## Premises and conventions

Three homogeneous, isotropic, nonmagnetic media are separated by flat, parallel interfaces. The axis $z$ points down into the wafer:

- the ambient, of real index $n_a>0$, fills $z<0$;
- the top coating, of real index $n_c>0$ (lossless), fills $0<z<d$;
- the resist, of complex index $N=n_r+i\kappa$ with $n_r>0$ and $\kappa\ge 0$, begins at $z=d$.

A monochromatic plane wave arrives from the ambient at normal incidence. Its vacuum wavelength is $\lambda$, its vacuum wavenumber is $k_0=2\pi/\lambda$, and the time factor is $e^{-i\omega t}$. With this sign, $\kappa>0$ describes absorption.

"Top reflection" means the reflection produced by the two interfaces of the coating. To isolate it, the resist is first taken as a half-space, so that it carries a downward wave alone. Light returned by the substrate is added afterwards.

The claim has two parts:

1. For a lossless resist with $n_r\neq n_a$, the top reflection vanishes if and only if
$$n_c=\sqrt{n_a n_r},\qquad d=(2m+1)\frac{\lambda}{4\sqrt{n_a n_r}},\qquad m=0,1,2,\dots$$
2. If the resist absorbs, the same coating leaves the reflectance $\kappa^2/(4n_r^2+\kappa^2)$, which is of second order in $\kappa$.

## Fields in the three media

Let the electric field be $E(z)$ along $x$. In a medium of index $n$, Maxwell's equations give
$$E''(z)+k_0^2n^2E(z)=0,\qquad E'(z)=i\omega\mu_0H_y(z).$$
The tangential fields $E$ and $H_y$ are continuous at each interface. By the second relation, $E$ and $E'$ are therefore continuous.

For unit incident amplitude, the ambient and resist fields are
$$E=e^{ik_0n_az}+r\,e^{-ik_0n_az}\quad(z<0),\qquad E=t\,e^{ik_0N(z-d)}\quad(z>d).$$

The resist field supplies the values $E(d)=t$ and $E'(d)=ik_0Nt$ at the lower face of the coating. The solution of the wave equation in the coating with these values is
$$E(z)=t\left[\cos k_0n_c(d-z)-i\frac{N}{n_c}\sin k_0n_c(d-z)\right].$$

Define the phase thickness $\delta=k_0n_cd=2\pi n_cd/\lambda$. Evaluating the field and its derivative at $z=0$ gives
$$E(0)=tP,\qquad E'(0)=ik_0\,tQ,$$
$$P=\cos\delta-i\frac{N}{n_c}\sin\delta,\qquad Q=N\cos\delta-in_c\sin\delta .$$

The ambient field has $E(0)=1+r$ and $E'(0)=ik_0n_a(1-r)$. Continuity at $z=0$ thus requires
$$1+r=tP,\qquad n_a(1-r)=tQ.$$

Multiply the first equation by $n_a$. Adding the second gives $2n_a=t(n_aP+Q)$. Since the left side is nonzero, $n_aP+Q$ is nonzero too. Subtracting the second instead gives $2n_ar=t(n_aP-Q)$. Dividing the two results yields
$$r=\frac{n_aP-Q}{n_aP+Q}=\frac{(n_a-N)\cos\delta+\dfrac{i}{n_c}(n_c^2-n_aN)\sin\delta}{(n_a+N)\cos\delta-\dfrac{i}{n_c}(n_c^2+n_aN)\sin\delta}. \tag{1}$$

## The condition for zero reflection

Set $\kappa=0$, so that $N=n_r$ is real. The numerator of (1) then has real part $(n_a-n_r)\cos\delta$ and imaginary part $(n_c^2-n_an_r)\sin\delta/n_c$. The reflectance is
$$|r|^2=\frac{(n_a-n_r)^2\cos^2\delta+(n_c-n_an_r/n_c)^2\sin^2\delta}{(n_a+n_r)^2\cos^2\delta+(n_c+n_an_r/n_c)^2\sin^2\delta}. \tag{2}$$

Both terms of the numerator are nonnegative, so $r=0$ requires each to vanish:
$$(n_a-n_r)\cos\delta=0,\qquad (n_c^2-n_an_r)\sin\delta=0.$$

Because $n_a\neq n_r$, the first condition gives $\cos\delta=0$, hence
$$\delta=(2m+1)\frac{\pi}{2}.$$
Then $\sin\delta=(-1)^m\neq0$, and the second condition gives $n_c^2=n_an_r$. The index is positive, so $n_c=\sqrt{n_an_r}$. Inserting $\delta=2\pi n_cd/\lambda$ gives
$$d=(2m+1)\frac{\lambda}{4n_c}=(2m+1)\frac{\lambda}{4\sqrt{n_an_r}}. \tag{3}$$

Conversely, these values make both terms in the numerator of (2) zero, while its denominator equals $4n_an_r>0$. This proves the first part of the claim.

The interface coefficients show how the cancellation arises. With $n_r=n_c^2/n_a$,
$$\frac{n_c-n_r}{n_c+n_r}=\frac{n_a-n_c}{n_a+n_c}.$$
The two interfaces therefore have equal reflection coefficients, which we call $\rho$. A round trip through the coating multiplies the field by $e^{2i\delta}=-1$. Summing all internal round trips gives
$$r=\frac{\rho+\rho e^{2i\delta}}{1+\rho^2e^{2i\delta}}=0.$$

## Energy entering the resist

At the design point $P=-i(-1)^mn_r/n_c$ and $Q=-i(-1)^mn_c$. Hence $n_aP+Q=-2i(-1)^mn_c$, and
$$t=\frac{2n_a}{n_aP+Q}=i(-1)^m\frac{n_a}{n_c}.$$

The mean energy flux of a plane wave in a lossless medium is proportional to $n|E|^2$. The transmitted fraction is therefore
$$\frac{n_r|t|^2}{n_a}=\frac{n_rn_a}{n_c^2}=1,$$
as energy conservation requires when $r=0$.

## Light returning from the substrate

Now let the lossless resist have thickness $D$, and let its lower face have reflection coefficient $r_s$. Write $\varphi=k_0n_rD$.

For a wave that meets the coating from below, the order of the media is reversed, which exchanges $n_a$ and $n_r$ in (1). Both terms of the numerator still vanish at the design point, so the reflection coefficient from below is $r'=0$. The corresponding transmission coefficient is
$$t'=i(-1)^m\frac{n_r}{n_c}.$$

Let $a$ be the amplitude of the downward wave at the top of the resist. It consists of the transmitted incident wave and the part of the returning wave that is reflected down again:
$$a=t+r'r_se^{2i\varphi}a=t.$$
The downward amplitude is thus independent of the resist thickness. The wave leaving the wafer has amplitude
$$r_{\rm wafer}=t'r_se^{2i\varphi}t=-\frac{n_an_r}{n_c^2}\,r_se^{2i\varphi}=-r_se^{2i\varphi}.$$
Its reflectance is $|r_s|^2$. The coating cancels the top reflection, while the light reflected by the substrate leaves through it without loss.

## Absorbing resist

Return to the resist half-space and let $\kappa>0$, keeping $n_c^2=n_an_r$ and $\cos\delta=0$. The common factors in (1) cancel:
$$r=-\frac{n_c^2-n_aN}{n_c^2+n_aN}=\frac{N-n_r}{N+n_r}=\frac{i\kappa}{2n_r+i\kappa}.$$
Taking the squared modulus gives
$$|r|^2=\frac{\kappa^2}{4n_r^2+\kappa^2}\le\frac{\kappa^2}{4n_r^2}. \tag{4}$$

This proves the second part of the claim. The cancellation is complete for $\kappa=0$, and the remaining reflectance grows from zero as the square of $\kappa$.

Without a coating, $d=0$ and $\delta=0$, and (1) reduces to $r=(n_a-N)/(n_a+N)$. The reference reflectance is therefore
$$|r_0|^2=\frac{(n_r-n_a)^2+\kappa^2}{(n_r+n_a)^2+\kappa^2}. \tag{5}$$

## Numerical illustration: a dry ArF resist

Consider a model resist of index $n_r=$ 1.7 at a vacuum wavelength of 193 nm. The ambient gas has an assumed index $n_a=$ 1, and the resist has an assumed extinction coefficient $\kappa=$ 0.02.

The design index is
$$n_c=\sqrt{n_an_r},$$
which equals 1.304. Equation (3) with $m=0$ gives a coating thickness of 37.0 nm. The next solution, $m=1$, is three times as thick, 111 nm.

| Top of the model resist | Reflectance (%) |
|---|---|
| Uncoated, from (5) | 6.73 |
| Coated, from (4) | 0.00346 |

The coating lowers the top reflectance by a factor of 1940. The remainder is due to the assumed extinction coefficient: with $\kappa=0$ the same index and thickness give zero top reflectance.

The plot below shows the top reflectance from (1) against the coating thickness for the design index and for two other coating indices, with $\lambda=$ 193 nm, $n_r=$ 1.7, $n_a=$ 1 and $\kappa=$ 0.02 held fixed. Only the curve for the design index falls nearly to zero, at the two marked thicknesses from (3). With the other two indices, a clear reflectance remains at every thickness.

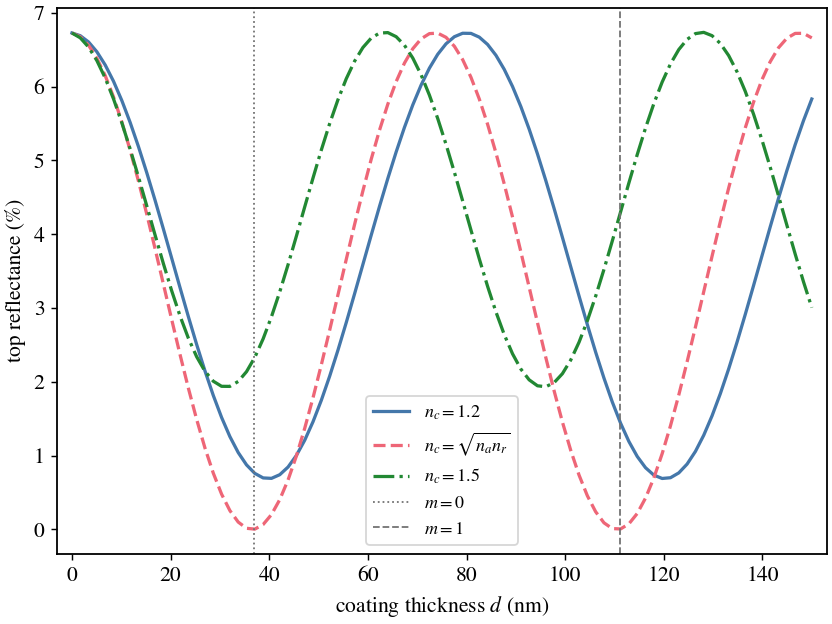

